# Diffusion from a well-mixed polysilicon film of finite thickness

## 1. Model and result

A doped polysilicon film occupies $-h<y<0$ and single-crystal silicon occupies $y>0$. The dopant concentration in the crystal is $c(y,t)$, with interface value $c_s(t)=c(0,t)$. The film concentration $c_p$ counts dopant per unit film volume, grains and grain boundaries together. The flux $J=-D\,\partial_y c$ is positive into the crystal.

Premises:

- **P1.** The crystal is semi-infinite and free of this dopant at $t=0$. Transport in it is one-dimensional and obeys Fick's law with a constant diffusivity $D$.
- **P2.** The film is well mixed: $c_p$ is uniform at each instant and starts from $c_p(0)=C_0$.
- **P3.** For $t>0$ the interface is in local equilibrium, $c_p=m\,c_s$. The segregation coefficient $m>0$ is constant and is defined as film over crystal.
- **P4.** The interface is fixed and stores no dopant. The outer face of the film is sealed, and neither layer contains sources or sinks.

Grain boundaries enter through $m$. Let them fill a volume fraction $f_b$ of the film and hold $K$ times the concentration of the grain interiors, and let the interiors be at $c_s$. Then $c_p=(1-f_b)c_s+f_bKc_s$, so $m=1-f_b+f_bK$.

By P1,

$$\partial_t c=D\,\partial_y^2c,\qquad c(y,0)=0\quad(y>0). \tag{1}$$

By P2 and P4, the film content per unit area, $hc_p$, falls at the rate $J(0,t)$:

$$h\,\frac{dc_p}{dt}=D\,\partial_yc\big|_{y=0},\qquad c_p=m\,c_s,\qquad c_p(0)=C_0. \tag{2}$$

Define

$$Q=hC_0,\qquad \ell=mh,\qquad \eta=\frac{y}{2\sqrt{Dt}},\qquad \theta=\frac{\sqrt{Dt}}{\ell}.$$

$Q$ is the total dose per unit area. Since $hc_p=\ell c_s$, the length $\ell$ is the thickness of crystal that would hold the film's dopant at concentration $c_s$. Also $Q/\ell=C_0/m$.

**Result.** For $y\ge0$ and $t>0$,

$$\boxed{c(y,t)=\frac{C_0}{m}\exp\!\left[\frac{y}{mh}+\frac{Dt}{(mh)^2}\right]\operatorname{erfc}\!\left[\frac{y}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{mh}\right]} \tag{3}$$

where $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-u^2}du$.

## 2. Route 1: Laplace transform and contour inversion

### Transform the crystal equation

Take $c$ bounded and define $\bar c(y,s)=\int_0^\infty e^{-st}c(y,t)\,dt$ for $\operatorname{Re}s>0$. With the zero initial value, (1) becomes $s\bar c=D\,\partial_y^2\bar c$. Put $q=\sqrt{s/D}$ on the principal branch, so that $\operatorname{Re}q>0$. Boundedness excludes the solution $e^{+qy}$, leaving

$$\bar c=A(s)\,e^{-qy}.$$

### Transform the film balance

The transform of $dc_p/dt$ is $s\bar c_p-C_0$, and P3 gives $\bar c_p=mA$. Equation (2) becomes

$$h\,(smA-C_0)=-DqA.$$

Hence $A\,(\ell s+Dq)=Q$. With $s=Dq^2$,

$$\bar c(y,s)=\frac{Q\,e^{-qy}}{Dq\,(1+\ell q)}. \tag{4}$$

### Deform the inversion contour

The inverse is the Bromwich integral $c=(2\pi i)^{-1}\int e^{st}\,\bar c\,ds$ along a vertical line in $\operatorname{Re}s>0$. Continue (4) to the $s$ plane cut along the negative real axis, and close the contour to the left around the cut.

- On this sheet $\operatorname{Re}q\ge0$, so $1+\ell q\neq0$ and no pole is enclosed.
- Because $|1+\ell q|\ge\ell|q|$ and $|e^{-qy}|\le1$, we have $|\bar c|\le Q/(\ell|s|)$. By Jordan's lemma the large arcs contribute nothing in the limit, for $t>0$.
- Because $|1+\ell q|\ge1$, we also have $|\bar c|\le Q/\sqrt{D|s|}$. A circle of radius $\rho$ about the origin contributes $O(\rho^{1/2})$, which vanishes as $\rho\to0$.

The two banks of the cut remain. On them put $s=-Dk^2$ with $k>0$; then $q=+ik$ above and $q=-ik$ below. The values of $\bar c$ on the two banks are complex conjugates, so

$$c=-\frac1\pi\int_0^\infty\operatorname{Im}\bar c\,\big|_{q=ik}\;e^{-Dk^2t}\,2Dk\,dk.$$

From (4),

$$\operatorname{Im}\bar c\,\big|_{q=ik}=-\frac{Q}{Dk}\operatorname{Re}\frac{e^{-iky}}{1+ik\ell}=-\frac{Q}{Dk}\,\frac{\cos ky-k\ell\sin ky}{1+k^2\ell^2}.$$

With $\tau=Dt$,

$$c=\frac{2Q}{\pi}\int_0^\infty\frac{\cos ky-k\ell\sin ky}{1+k^2\ell^2}\,e^{-k^2\tau}\,dk. \tag{5}$$

The fraction in the integrand has modulus at most 1. Therefore $|c|\le Q/\sqrt{\pi\tau}$, and $c\to0$ as $\tau\to\infty$.

### Evaluate the integral

For $\tau>0$ the Gaussian factor permits differentiation under the integral sign. The operator $1-\ell^2\partial_\tau$ multiplies the integrand by $1+k^2\ell^2$ and cancels the denominator. What remains follows from

$$\int_0^\infty e^{-k^2\tau}\cos ky\,dk=\frac12\sqrt{\frac\pi\tau}\;e^{-y^2/4\tau}$$

and from its $y$ derivative, which supplies the sine term:

$$c-\ell^2\partial_\tau c=\frac{Q}{\sqrt{\pi\tau}}\left(1-\frac{\ell y}{2\tau}\right)e^{-y^2/4\tau}. \tag{6}$$

At fixed $y$ this is a first-order equation in $\tau$. Multiply it by $-e^{-\tau/\ell^2}/\ell^2$:

$$\partial_\tau\!\left(e^{-\tau/\ell^2}c\right)=-\frac{Q}{\ell^2\sqrt{\pi\tau}}\left(1-\frac{\ell y}{2\tau}\right)e^{-y^2/4\tau-\tau/\ell^2}.$$

Introduce $\zeta=\eta+\theta=y/(2\sqrt\tau)+\sqrt\tau/\ell$, for which

$$\zeta^2=\frac{y^2}{4\tau}+\frac y\ell+\frac{\tau}{\ell^2},\qquad \partial_\tau\zeta=\frac{1}{2\ell\sqrt\tau}\left(1-\frac{\ell y}{2\tau}\right).$$

The right side is then a derivative:

$$\partial_\tau\!\left(e^{-\tau/\ell^2}c\right)=-\frac Q\ell\,e^{y/\ell}\,\frac{2}{\sqrt\pi}\,e^{-\zeta^2}\partial_\tau\zeta=\frac Q\ell\,e^{y/\ell}\,\partial_\tau\operatorname{erfc}\zeta.$$

Both $e^{-\tau/\ell^2}c$ and $\operatorname{erfc}\zeta$ vanish as $\tau\to\infty$, so the integration constant is zero:

$$c=\frac Q\ell\,e^{y/\ell+\tau/\ell^2}\operatorname{erfc}\zeta.$$

With $Q/\ell=C_0/m$, $\ell=mh$ and $\tau=Dt$, this is (3).

## 3. Route 2: conservation law and similarity solution

### Integrate over depth

Take $c$ bounded and integrable in $y$, with $\partial_yc\to0$ at infinity. Define the dose lying deeper than $y$:

$$M(y,t)=\int_y^\infty c(y',t)\,dy',\qquad \partial_yM=-c.$$

Integrating (1) from $y$ to infinity gives

$$\partial_tM=-D\,\partial_yc=D\,\partial_y^2M,\qquad M(y,0)=0. \tag{7}$$

So $M$ obeys the same diffusion equation as $c$. At $y=0$, add (7) to (2). The interface fluxes cancel, and $M(0,t)+hc_p$ keeps its initial value $Q$. With $hc_p=\ell c_s$,

$$M(0,t)+\ell\,c(0,t)=Q. \tag{8}$$

### Find a field with a fixed boundary value

Extend the left side of (8) to all depths:

$$U(y,t)=M(y,t)+\ell\,c(y,t).$$

$U$ is a combination, with constant coefficients, of two solutions of the diffusion equation. Its boundary value comes from (8), and its initial value from (1) and (7):

$$\partial_tU=D\,\partial_y^2U,\qquad U(0,t)=Q,\qquad U(y,0)=0. \tag{9}$$

The length $\ell$ is absent from (9).

### Solve by similarity

Problem (9) is unchanged by $y\to\lambda y$, $t\to\lambda^2t$ for any $\lambda>0$. By the uniqueness theorem for bounded solutions of the diffusion equation on a half-line, $U$ shares this invariance. Thus $U=Q\,\varphi(\eta)$, and substitution gives

$$\varphi''+2\eta\,\varphi'=0,\qquad \varphi(0)=1,\qquad\varphi(\infty)=0.$$

One integration gives $\varphi'\propto e^{-\eta^2}$. A second, with the two end values, gives $\varphi=\operatorname{erfc}\eta$:

$$M+\ell c=Q\operatorname{erfc}\frac{y}{2\sqrt{Dt}}. \tag{10}$$

### Recover the concentration

Differentiate (10) with respect to $y$ and use $\partial_yM=-c$:

$$\ell\,\partial_yc-c=-G,\qquad G(y,t)=\frac{Q}{\sqrt{\pi Dt}}\,e^{-y^2/4Dt}. \tag{11}$$

At fixed $t$ this is a first-order equation in $y$. With the integrating factor $e^{-y/\ell}$,

$$\partial_y\!\left(e^{-y/\ell}c\right)=-\frac1\ell\,e^{-y/\ell}\,G.$$

Since $c$ is bounded, $e^{-y/\ell}c\to0$ at infinity. Integration from $y$ to infinity gives

$$c(y,t)=\frac1\ell\int_y^\infty e^{-(y'-y)/\ell}\,G(y',t)\,dy'. \tag{12}$$

The profile is therefore the Gaussian $G$ averaged over the depths beyond $y$, with an exponential weight of range $\ell$.

Complete the square in the exponent:

$$\frac{y'^2}{4Dt}+\frac{y'}{\ell}=u^2-\frac{Dt}{\ell^2},\qquad u=\frac{y'}{2\sqrt{Dt}}+\frac{\sqrt{Dt}}{\ell}.$$

Then $dy'=2\sqrt{Dt}\,du$, the lower limit is $u=\eta+\theta$, and

$$c=\frac Q\ell\,e^{y/\ell+Dt/\ell^2}\,\frac{2}{\sqrt\pi}\int_{\eta+\theta}^\infty e^{-u^2}du=\frac Q\ell\,e^{y/\ell+Dt/\ell^2}\operatorname{erfc}(\eta+\theta).$$

This is again (3).

## 4. What each route assumes

Both routes rest on P1–P4. They differ in the conditions placed on the solution and in the way the film's initial content enters.

### Route 1

- The equations are linear and their coefficients do not depend on time. This turns (1) into an ordinary differential equation and (2) into an algebraic one.
- $c$ is bounded, and its transform may be differentiated in $y$ under the integral. Boundedness makes $\bar c$ exist for $\operatorname{Re}s>0$ and removes $e^{+qy}$.
- $c_p$ is continuous at $t=0$. The dose enters through the initial value in the transform of $dc_p/dt$.
- $c$ is continuous for $t>0$, so that its transform determines it (Lerch's theorem).

Conservation of the total dose is an outcome of this route. From (4),

$$\int_0^\infty\bar c\,dy+h\bar c_p=\frac Aq+\ell A=\frac Qs,$$

which is the transform of the constant $Q$.

### Route 2

- $D$ does not depend on $y$ or on $c$, so that $M$ and $c$ obey the same linear equation.
- $\ell$ is constant. A time-dependent $\ell$ would add the source term $c\,d\ell/dt$ to the equation for $U$.
- On each finite time interval $|c|$ lies below a bounded, integrable function of $y$, and the flux vanishes at infinity. Then $M$ exists, starts from zero and obeys (7), and $U$ is bounded.
- The bounded solution of (9) is unique. This justifies the similarity form.

Here conservation of the dose is a step of the derivation: $Q$ enters as the boundary value of $U$. Self-similarity is used for $U$ and is not assumed for $c$, which depends on both $\eta$ and $\theta$.

### The solution meets both sets of conditions

Define

$$E(x)=e^{x^2}\operatorname{erfc}x=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2xu}\,du.$$

The integral shows that $E$ is positive and decreasing, with $E(0)=1$ and $\sqrt\pi\,xE(x)\to1$ as $x\to\infty$. Since $2\eta\theta=y/\ell$, equation (3) reads

$$c=\frac{C_0}{m}\,e^{-\eta^2}E(\eta+\theta),\qquad\text{so}\qquad 0<c<\frac{C_0}{m}\operatorname{erfc}\eta. \tag{13}$$

The upper bound is at most $C_0/m$, is integrable in $y$ and does not decrease with $t$. Its value at the end of a time interval serves as the envelope that Route 2 needs. By (11), $\partial_yc=(c-G)/\ell$ vanishes at infinity. Finally, $c_p=C_0E(\theta)$ tends to $C_0$ as $t\to0$, as Route 1 needs.

### Time-dependent diffusivity

Let $D=D(t)>0$ with $m$ still constant. Dividing (1) and (2) by $D$ and using $\tau=\int_0^tD\,dt'$ as the time variable gives the same problem with unit diffusivity. Both routes then yield (3) with $Dt$ replaced by this integral.

### The well-mixed premise as a limit

Replace P2 by Fickian diffusion in the film, with a constant effective diffusivity $D_p$ and the same uniform start. Put $p=\sqrt{s/D_p}$ and write $\bar c=A_fe^{-qy}$ in the crystal. The film solution with zero flux at $y=-h$ is

$$\bar c_p=\frac{C_0}{s}+B\cosh p(y+h).$$

Segregation and flux continuity at $y=0$ require

$$mA_f=\frac{C_0}{s}+B\cosh ph,\qquad D_p\,pB\sinh ph=-DqA_f.$$

Eliminating $B$ gives $A_f=C_0/\{s\,[m+(p/q)\coth ph]\}$. Compare this with the well-mixed amplitude $A=C_0hq/[s(1+\ell q)]$ from (4):

$$\delta\equiv\frac{A}{A_f}-1=\frac{ph\coth ph-1}{1+\ell q}. \tag{14}$$

For real $x>0$, the expansion $x\coth x-1=\sum_{n\ge1}2x^2/(x^2+n^2\pi^2)$ lies between $0$ and $x^2/3$. For real $s>0$, therefore,

$$0<\delta<\frac{sh^2}{3D_p}.$$

The transform (4) is recovered as $sh^2/D_p\to0$. At $s=1/t$, this compares the mixing time $h^2/D_p$ of the film with the anneal time.

## 5. Film depletion and limiting profiles

Setting $y=0$ in (13) and using (8) gives the film concentration and the dose $Q_s=M(0,t)$ in the crystal:

$$c_p=C_0E(\theta),\qquad Q_s=Q\,[1-E(\theta)]. \tag{15}$$

**Short times.** As $\theta\to0$ at fixed $\eta$, (13) tends to $(C_0/m)\operatorname{erfc}\eta$, the predeposition profile for a constant surface concentration $C_0/m$. The series $E=1-2\theta/\sqrt\pi+\theta^2+O(\theta^3)$ gives

$$Q_s=\frac{2C_0}{m}\sqrt{\frac{Dt}{\pi}}\left[1-\frac{\sqrt\pi}{2}\,\theta+O(\theta^2)\right].$$

**Long times.** As $\theta\to\infty$ at fixed $\eta$, $E(\eta+\theta)\sim1/(\sqrt\pi\,\theta)$ and $c/G\to1$. This is the drive-in Gaussian of dose $Q$, which does not contain $m$.

**Crossover.** The film has lost half its dopant when $E(\theta)=1/2$. The root is $\theta_{1/2}$ = 0.769, and the corresponding time is $t_{1/2}=\theta_{1/2}^2\,(mh)^2/D$.

The passage of (13) from the short-time to the long-time limit shows in the shape of the profile, $c/c_s=e^{-\eta^2}E(\eta+\theta)/E(\theta)$, plotted against $\eta$ for $\theta=1/4$, $\theta_{1/2}$ and $3$. As the film empties, the profile flattens at the interface and moves from the predeposition form $\operatorname{erfc}\eta$ toward the drive-in Gaussian $e^{-\eta^2}$. At $\theta_{1/2}$ = 0.769, with half the dose in the crystal, it is still closer to the predeposition form.

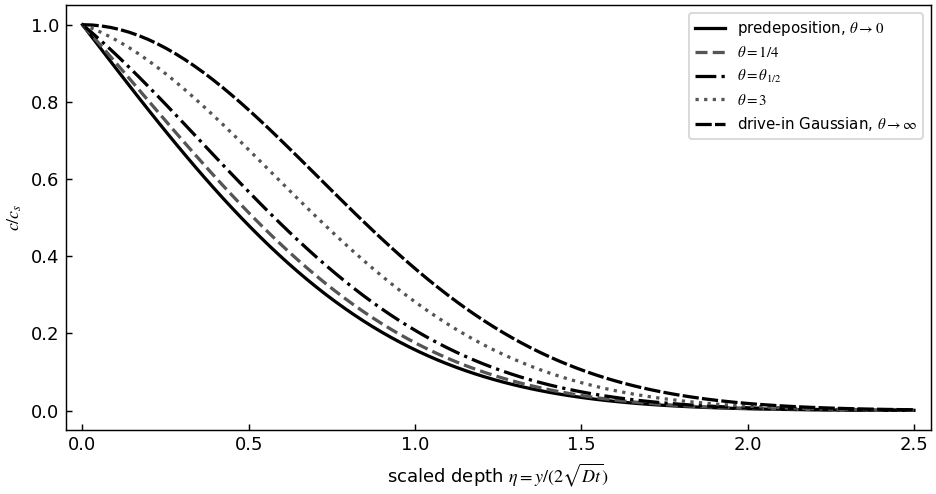

## 6. Arsenic from a polysilicon emitter

Take an emitter film of thickness $h$ = 200 nm. The following are assumed parameters of a model system, and the results belong to that model:

- initial arsenic concentration $C_0$ = 2 × 10²⁰ cm⁻³;
- grain-boundary fraction $f_b$ = 0.01 and enrichment $K$ = 100;
- diffusivity in the crystal $D$ = 5 × 10⁻¹⁵ cm²/s, independent of concentration;
- effective film diffusivity $D_p$ = 10⁻¹¹ cm²/s, used in (14);
- a uniform, immobile acceptor concentration $N_A$ = 10¹⁸ cm⁻³ in the base.

These give $m$ = 1.99, $\ell$ = 398 nm and $Q$ = 4.00 × 10¹⁵ cm⁻². The interface concentration starts at $C_0/m$ = 1.01 × 10²⁰ cm⁻³. The mixing time is $h^2/D_p$ = 40 s, and $t_{1/2}$ = 1.87 × 10⁵ s.

Define the junction depth by $c(y_j,t)=N_A$. By (13), $y_j=2\eta_j\sqrt{Dt}$, where

$$e^{-\eta_j^2}E(\eta_j+\theta)=\frac{mN_A}{C_0}.$$

The left side decreases with $\eta_j$, so the root is unique. A source held at $C_0$ would give the depth $y_j^0=2\eta_0\sqrt{Dt}$, with $\operatorname{erfc}\eta_0=mN_A/C_0$ and hence $\eta_0$ = 1.82.

| Anneal time $t$ (s) | 100 | 1000 | 10000 |
|---|---|---|---|
| $\sqrt{Dt}$ (nm) | 7.07 | 22.4 | 70.7 |
| $\theta$ | 0.0178 | 0.0562 | 0.178 |
| $c_p/C_0$ | 0.980 | 0.940 | 0.827 |
| $Q_s$ (cm⁻²) | 7.89 × 10¹³ | 2.41 × 10¹⁴ | 6.91 × 10¹⁴ |
| $y_j$ (nm) | 25.7 | 81.2 | 255 |
| $y_j^0$ (nm) | 25.8 | 81.5 | 258 |
| $\delta$ at $s=1/t$ (%) | 0.227 | 0.0707 | 0.0201 |

In each column $\delta$ is below one per cent, and $y_j<y_j^0$, as the bound in (13) requires. After the longest anneal the film has lost 17.3 % of its arsenic. The interface concentration has fallen by the same fraction, while the junction is shallower than that of the constant source by the smaller fraction of 1.04 %.